# Margin notes on the acoustic deformation-potential polaron at weak coupling

**Premises and result.** One hole moves in an isotropic parabolic band of mass $m$ at zero temperature. Hole energy is counted downward from the valence-band top. The crystal is an isotropic elastic continuum of density $\rho$ and volume $V$, whose longitudinal phonons have frequency $\omega_k=sk$ for $0<k\le K$. The local hole energy changes by $D\,\nabla\cdot\mathbf u$, where $\mathbf u$ is the displacement. Define

$$\alpha=\frac{D^2m^2}{8\pi\rho\hbar^3 s},\qquad k_0=\frac{\hbar K}{ms},\qquad x=\frac{k_0}{2}.$$

"Weak coupling" means first order in $\alpha$ at fixed $k_0$. To that order the energy at rest and the polaron mass $m^*$ are

$$E_0=-\frac{2\alpha}{\pi}\,ms^2\left[k_0^2-4k_0+8\ln(1+x)\right],$$

$$\frac{m^*}{m}-1=\frac{32\alpha}{3\pi}\left[\ln(1+x)+\frac{2}{1+x}-\frac{1}{2(1+x)^2}-\frac32\right].$$

The notes below derive both.

**Note 1: why the squared coupling is linear in $k$.** The quantized longitudinal displacement is

$$\mathbf u(\mathbf r)=\sum_{\mathbf k}\sqrt{\frac{\hbar}{2\rho V\omega_k}}\;\frac{\mathbf k}{k}\left(a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+a^\dagger_{\mathbf k}e^{-i\mathbf k\cdot\mathbf r}\right).$$

The divergence brings down a factor $ik$ in the first term and $-ik$ in the second. With the zero-point energy of the phonons subtracted, the Hamiltonian is therefore

$$H=\frac{\mathbf p^2}{2m}+\sum_{\mathbf k}\hbar sk\,a^\dagger_{\mathbf k}a_{\mathbf k}+\sum_{\mathbf k}\left(V_{\mathbf k}a_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}+\text{h.c.}\right),\qquad V_{\mathbf k}=iDk\sqrt{\frac{\hbar}{2\rho Vsk}}.$$

Squaring gives

$$|V_{\mathbf k}|^2=\frac{D^2\hbar k}{2\rho Vs}.$$

The sign of $D$ drops out here.

**Note 2: which states enter.** Start from a hole of momentum $\mathbf P$ and no phonons. The interaction changes the phonon number by one, so its expectation value in this state vanishes and there is no first-order shift. Acting once, it creates a phonon $\mathbf k$ and leaves the hole with momentum $\mathbf P-\hbar\mathbf k$. The intermediate state lies above the initial one by

$$\frac{(\mathbf P-\hbar\mathbf k)^2}{2m}+\hbar sk-\frac{P^2}{2m}=\hbar sk+\frac{\hbar^2k^2}{2m}-\frac{\hbar\mathbf k\cdot\mathbf P}{m}.$$

Second-order perturbation theory then gives

$$E(P)=\frac{P^2}{2m}-\sum_{\mathbf k}\frac{|V_{\mathbf k}|^2}{\hbar sk+\hbar^2k^2/2m-\hbar\mathbf k\cdot\mathbf P/m}.$$

Since $|V_{\mathbf k}|^2\propto D^2\propto\alpha$, this is the first order in $\alpha$.

**Note 3: where the prefactor comes from.** Set $k=(ms/\hbar)q$, $P=ms\,p$ and $\mu=\cos\theta$, with $\theta$ the angle between $\mathbf k$ and $\mathbf P$. The denominator becomes

$$ms^2\,q\left(w-p\mu\right),\qquad w=1+\frac q2 .$$

For $0\le p<1$ it is positive at every $q>0$, because $w\ge1$ and $|\mu|\le1$. No intermediate state is then degenerate with the initial one.

For large $V$ the sum becomes an integral:

$$\sum_{\mathbf k}|V_{\mathbf k}|^2(\cdots)\to\frac{V}{(2\pi)^3}\,2\pi\int_0^K k^2dk\int_{-1}^{1}d\mu\,\frac{D^2\hbar k}{2\rho Vs}(\cdots)=\frac{D^2\hbar}{4\pi^2\rho s}\int_0^K k^3dk\;\frac12\int_{-1}^{1}d\mu\,(\cdots).$$

The volume cancels. The change of variable supplies $(ms/\hbar)^4$, and

$$\frac{D^2\hbar}{4\pi^2\rho s}\left(\frac{ms}{\hbar}\right)^4=\frac{D^2m^4s^3}{4\pi^2\rho\hbar^3}=\frac{2\alpha}{\pi}(ms^2)^2.$$

One factor $ms^2$ cancels against the denominator, and one power of $q$ does too. Hence

$$\frac{E(P)}{ms^2}=\frac{p^2}{2}-\frac{2\alpha}{\pi}\int_0^{k_0}dq\,q^2\;\frac12\int_{-1}^{1}\frac{d\mu}{w-p\mu}.$$

The factor $q^2$ also shows that the vanishing phonon energy at $k\to0$ causes no divergence.

**Note 4: the energy integral.** At $p=0$ the angular average is $1/w$. Polynomial division gives

$$\frac{q^2}{1+q/2}=\frac{2q^2}{q+2}=2\left(q-2+\frac{4}{q+2}\right).$$

Integrating term by term,

$$\int_0^{k_0}\frac{q^2\,dq}{1+q/2}=k_0^2-4k_0+8\ln\frac{k_0+2}{2}=k_0^2-4k_0+8\ln(1+x).$$

Multiplication by $-(2\alpha/\pi)ms^2$ yields the stated $E_0$. It is negative for $D\ne0$, since the integrand is positive.

**Note 5: the term quadratic in momentum.** For fixed $p<1$ the geometric series

$$\frac{1}{w-p\mu}=\frac1w+\frac{p\mu}{w^2}+\frac{p^2\mu^2}{w^3}+\cdots$$

converges uniformly in $q$ and $\mu$, so it may be integrated term by term. Odd powers of $\mu$ average to zero, and $\mu^2$ averages to $1/3$. Thus

$$\frac{E(P)}{ms^2}=\frac{E_0}{ms^2}+\frac{p^2}{2}\left[1-\frac{4\alpha}{3\pi}\int_0^{k_0}\frac{q^2\,dq}{(1+q/2)^3}\right]+O(p^4).$$

The polaron mass is defined by $E(P)=E_0+P^2/2m^*+O(P^4)$. The square bracket is therefore $m/m^*$.

**Note 6: the mass integral.** Put $q=2y$, then $v=1+y$:

$$\int_0^{k_0}\frac{q^2\,dq}{(1+q/2)^3}=8\int_0^x\frac{y^2\,dy}{(1+y)^3}=8\int_1^{1+x}\left(\frac1v-\frac2{v^2}+\frac1{v^3}\right)dv.$$

The antiderivative is $\ln v+2/v-1/(2v^2)$. Its value at $v=1$ is $3/2$, which is the origin of the constant in the result. So

$$\frac{m}{m^*}=1-\frac{32\alpha}{3\pi}\left[\ln(1+x)+\frac2{1+x}-\frac1{2(1+x)^2}-\frac32\right].$$

Inverting with $1/(1-\delta)=1+\delta+O(\delta^2)$, where $\delta$ is of order $\alpha$, gives the stated mass formula. The integrand is positive, so the mass increases at this order.

**Note 7: two limits of the cutoff.** For small $k_0$ the integrands in Notes 4 and 6 both reduce to $q^2$, so both integrals tend to $k_0^3/3$. The lower powers in the brackets must therefore cancel. This gives

$$E_0\to-\frac{2\alpha}{3\pi}ms^2k_0^3,\qquad \frac{m^*}{m}-1\to\frac{4\alpha}{9\pi}k_0^3 .$$

For large $k_0$ the energy bracket is led by $k_0^2$ and the mass bracket by $\ln x$. In physical units the leading energy is

$$E_0\to-\frac{D^2mK^2}{4\pi^2\rho\hbar s}.$$

The first-order energy thus grows quadratically with the cutoff, while the mass correction grows logarithmically.

How do the energy and the mass correction part ways as the cutoff rises? The plot shows the integrals of Notes 4 and 6, which depend on $k_0$ alone, together with their common limit $k_0^3/3$. Both start close to this limit and then fall below it, the mass integral much further, as its curve flattens while the energy integral keeps climbing.

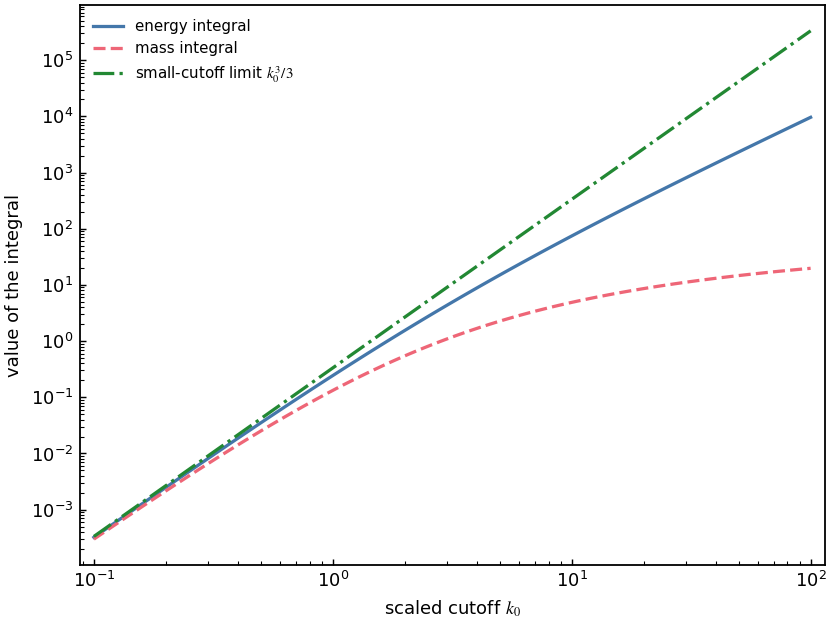

**Note 8: how much phonon admixture the state contains.** The first-order correction to the state at $P=0$ has squared norm

$$N=\sum_{\mathbf k}\frac{|V_{\mathbf k}|^2}{(\hbar sk+\hbar^2k^2/2m)^2}=\frac{2\alpha}{\pi}\int_0^{k_0}\frac{q\,dq}{(1+q/2)^2}=\frac{8\alpha}{\pi}\left[\ln(1+x)+\frac1{1+x}-1\right].$$

The last step uses $q=2y$ and $y/(1+y)^2=1/(1+y)-1/(1+y)^2$. To first order in $\alpha$, $N$ is the probability of finding one phonon.

**Note 9: a model hole with the elastic constants of germanium.** The compiled values (Råsander 2015) are $C_{11}$ = 129 GPa, $C_{12}$ = 48 GPa and $C_{44}$ = 67 GPa. For a longitudinal strain along the unit vector $\mathbf n$, the cubic modulus is

$$C_{11}\sum_i n_i^4+2(C_{12}+2C_{44})\sum_{i<j}n_i^2n_j^2.$$

Over all directions, $n_i^4$ averages to $1/5$ and $n_i^2n_j^2$ with $i\ne j$ to $1/15$. The isotropic model is given the averaged modulus

$$c_L=\frac{3C_{11}+2C_{12}+4C_{44}}5,$$

which is 150 GPa.

The remaining parameters are assumed: density 5 g/cm³, hole mass 0.3 free-electron masses, $D$ = 5 eV and $K$ = 10 nm⁻¹. The steps are:

- The sound speed $s=\sqrt{c_L/\rho}$ is 5480 m/s, and the energy unit $ms^2$ is 0.0512 meV.
- The coupling constant is $\alpha$ = 5.93 × 10⁻⁵, and the scaled cutoff is $k_0$ = 704, so $x$ = 352.
- The one-phonon probability is $N$ = 7.36 × 10⁻⁴.
- The polaron energy is $E_0$ = −0.954 meV, and the mass correction is $m^*/m-1$ = 8.81 × 10⁻⁴.

Because hole energy is counted downward, the model's valence-band top moves up by 0.954 meV on the electron energy scale.